## Inferring the Kelvin width of silanol oligomers from trench filling

**Problem.** Silanol oligomer vapour in an inert carrier gas condenses in deep oxide trenches with parallel sidewalls. The substrate and the gas are at 330 K. For each trench width $w_i$, the oligomer partial pressure $p_i$ is recorded at which a meniscus spanning the trench neither advances nor recedes. The following readings were made for this exercise and are rounded as data are.

| $w_i$ (nm) | $p_i$ (Pa) |
|---:|---:|
| 10.0 | 27.6 |
| 14.0 | 31.1 |
| 20.0 | 33.2 |
| 30.0 | 35.7 |
| 50.0 | 37.0 |

Each pressure has an independent relative standard error $s=$ 1%, and each width an independent standard error $\sigma_w=$ 0.2 nm. A separate reading, also made for the exercise, gives the molar volume of the liquid as $V_m=$ 200 ± 6 cm³/mol. The temperature is taken as free of error. All errors after ± are one standard deviation.

Find the saturation pressure $p_{\rm sat}$ and the product $\gamma\cos\theta$ of surface tension and the cosine of the contact angle. Then decide which trenches fill at an operating pressure of 36.0 Pa.

### The filling condition

Let $S=p/p_{\rm sat}$, where $p_{\rm sat}$ is the partial pressure in equilibrium with a flat liquid surface at the same temperature and total gas pressure. The contact angle $\theta<90^\circ$ is measured through the liquid. The premises are:

- The vapour is ideal and its partial pressure is held fixed.
- The liquid is incompressible, has a fixed composition and dissolves no carrier gas.
- The surface tension $\gamma$ does not depend on curvature.
- Gravity and adsorbed films are left out.

Moving one mole from the vapour to flat bulk liquid changes the free energy by $RT\ln(1/S)$. Now let the meniscus rise by $dh$ without changing shape, in a trench of unit length. The liquid gains $w\,dh/V_m$ moles, and an area $2\,dh$ of dry wall becomes wet. Young's equation, $\gamma_{sv}-\gamma_{sl}=\gamma\cos\theta$, gives the wall contribution:

$$
\frac{dG}{dh}=\frac{wRT}{V_m}\ln\frac1S-2\gamma\cos\theta .
$$

For $S<1$ the meniscus advances when this derivative is negative, that is, when $w<w_K$, with the Kelvin width

$$
w_K=\frac{2\gamma V_m\cos\theta}{RT\ln(1/S)} .
$$

At $w=w_K$ the meniscus is in neutral equilibrium, which is the condition recorded in the table.

The pressure balance gives the same width. A circular arc that meets both walls at angle $\theta$ has radius $r=w/(2\cos\theta)$, so the liquid pressure lies $\gamma/r=2\gamma\cos\theta/w$ below the gas pressure. This lowers the chemical potential of the liquid by $2\gamma V_m\cos\theta/w$, which must equal $RT\ln(1/S)$.

On an open flat surface, a uniform liquid layer of thickness $t$ changes the free energy per area by

$$
\frac{\Delta G}{A}=\gamma(1-\cos\theta)+\frac{tRT}{V_m}\ln\frac1S .
$$

This is positive for $S<1$, so the dry surface is favoured over the layer. Between the threshold of a trench and $p_{\rm sat}$, the trench therefore fills while the open surface carries no such layer.

### From the readings to the parameters

Define the capillary length $\Lambda=2\gamma V_m\cos\theta/(RT)$. With $x_i=1/w_i$, $y_i=\ln(p_i/1\,\text{Pa})$ and $a=\ln(p_{\rm sat}/1\,\text{Pa})$, the threshold condition becomes a straight line:

$$
y_i=a-\Lambda x_i .
$$

The intercept supplies the saturation pressure, so it need not be known beforehand. Unweighted least squares for the $n=5$ points gives

$$
\hat\Lambda=\sum_i k_i y_i,\qquad \hat a=\sum_i c_i y_i,
$$

$$
k_i=-\frac{x_i-\bar x}{\sum_j(x_j-\bar x)^2},\qquad c_i=\frac1n+\bar x\,k_i .
$$

The readings yield $\hat\Lambda=$ 3.68 nm and $\hat p_{\rm sat}=$ 40.1 Pa. Every residual of $y_i$ is smaller in magnitude than $s$.

### How the errors carry through

Let $\varepsilon_i$ be the error of $y_i$ and $\delta w_i$ that of the measured width. To first order, $x_i$ is in error by $-\delta w_i/w_i^2$. Written with the measured $x_i$, the line becomes

$$
y_i=a-\Lambda x_i+\eta_i,\qquad \eta_i=\varepsilon_i-\frac{\Lambda\,\delta w_i}{w_i^2}.
$$

The identities $\sum k_i=0$, $\sum k_ix_i=-1$, $\sum c_i=1$ and $\sum c_ix_i=0$ then give

$$
\delta\Lambda=\sum_i k_i\eta_i,\qquad \delta a=\sum_i c_i\eta_i .
$$

Since the errors are independent,

$$
\sigma_i^2=s^2+\left(\frac{\Lambda\sigma_w}{w_i^2}\right)^2,\qquad
\sigma_\Lambda^2=\sum_i k_i^2\sigma_i^2,\qquad
\sigma_a^2=\sum_i c_i^2\sigma_i^2 .
$$

A small error in $a$ is a relative error in $p_{\rm sat}$, so $\sigma_{p_{\rm sat}}=p_{\rm sat}\sigma_a$. Hence

$$
\Lambda=\text{3.68}\pm\text{0.18}\ \text{nm},\qquad
p_{\rm sat}=\text{40.1}\pm\text{0.4}\ \text{Pa}.
$$

A calibration factor $f$ common to all pressure readings adds $\ln f$ to every $y_i$. Because $\sum k_i=0$ and $\sum c_i=1$, it leaves $\hat\Lambda$ unchanged and multiplies $\hat p_{\rm sat}$ by $f$.

The molar volume now separates the wetting parameter from $\Lambda$:

$$
\gamma\cos\theta=\frac{\Lambda RT}{2V_m},\qquad
\left(\frac{\sigma_{\gamma\cos\theta}}{\gamma\cos\theta}\right)^2=
\left(\frac{\sigma_\Lambda}{\Lambda}\right)^2+\left(\frac{\sigma_V}{V_m}\right)^2 .
$$

The result is $\gamma\cos\theta=$ 0.0252 ± 0.0014 J/m². The thresholds depend on $\gamma$ and $\theta$ through this product, so they do not determine the two separately. Since $\cos\theta\le1$, the product is a lower bound on $\gamma$.

### Which trenches fill?

For the trench of width $w_3=$ 20.0 nm the threshold saturation ratio is $S_3=e^{-\Lambda/w_3}$, with error $\sigma_{S_3}=S_3\sigma_\Lambda/w_3$. This gives $S_3=$ 0.832 ± 0.007. The fitted selective range for this trench runs from 33.3 Pa to 40.1 Pa.

At the operating pressure $p$, set $\ell=\ln(p_{\rm sat}/p)=a-\ln(p/1\,\text{Pa})$, so that $w_K=\Lambda/\ell$. Let the operating reading have an independent relative error $\varepsilon_p$ of the same standard size $s$. The errors of $\Lambda$ and $a$ come from the same $\eta_i$ and must be combined before squaring:

$$
\frac{\delta w_K}{w_K}=\sum_i\left(\frac{k_i}{\Lambda}-\frac{c_i}{\ell}\right)\eta_i+\frac{\varepsilon_p}{\ell},
$$

$$
\left(\frac{\sigma_{w_K}}{w_K}\right)^2=\sum_i\left(\frac{k_i}{\Lambda}-\frac{c_i}{\ell}\right)^2\sigma_i^2+\frac{s^2}{\ell^2}.
$$

At 36.0 Pa the saturation ratio is 0.898, and

$$
w_K=\text{34.3}\pm\text{3.7}\ \text{nm}.
$$

The last term of the variance, from the operating reading, is larger than the sum from the fit. Its factor $1/\ell^2$ grows as $p$ approaches $p_{\rm sat}$, so a fixed relative pressure error then produces a growing relative error in the Kelvin width.

The 20.0 nm trench lies more than three standard deviations below $w_K$ and is inferred to fill. The 50.0 nm trench lies more than three above it and is inferred to stay unfilled. The 30.0 nm trench lies below $w_K$ by less than two standard deviations, so its predicted filling is less secure.

The plot below shows the readings and the fitted threshold pressure $p_{\rm sat}e^{-\Lambda/w}$ against trench width at 330 K, with the operating pressure of 36.0 Pa and the fitted $p_{\rm sat}$ as horizontal lines. The threshold curve crosses the operating line at $w_K=$ 34.3 nm; narrower trenches have thresholds below that line and are predicted to fill. The curve flattens towards $p_{\rm sat}$ as the width grows, so a small shift of the operating pressure moves the crossing farther there than it does among the narrow trenches.

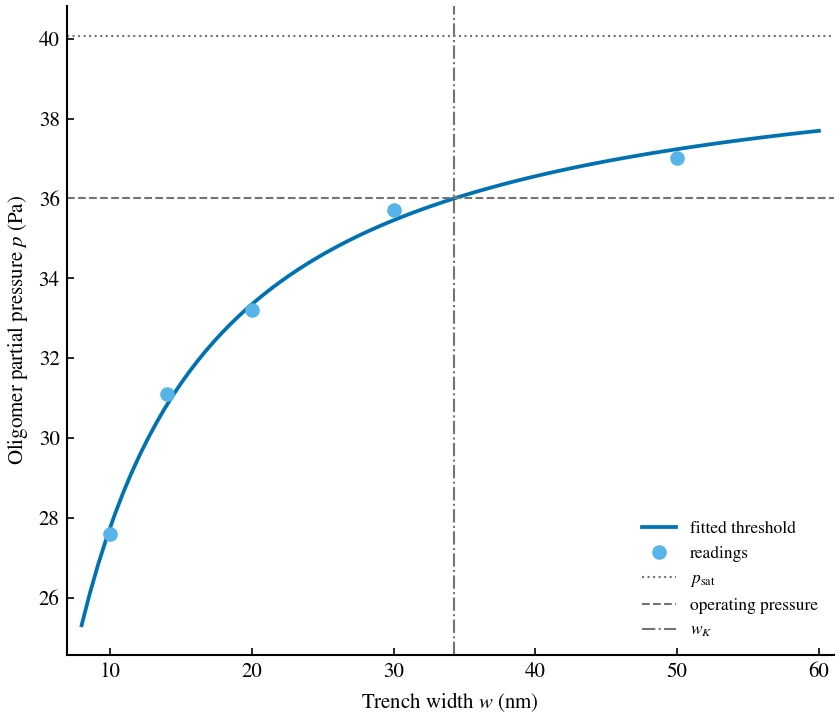

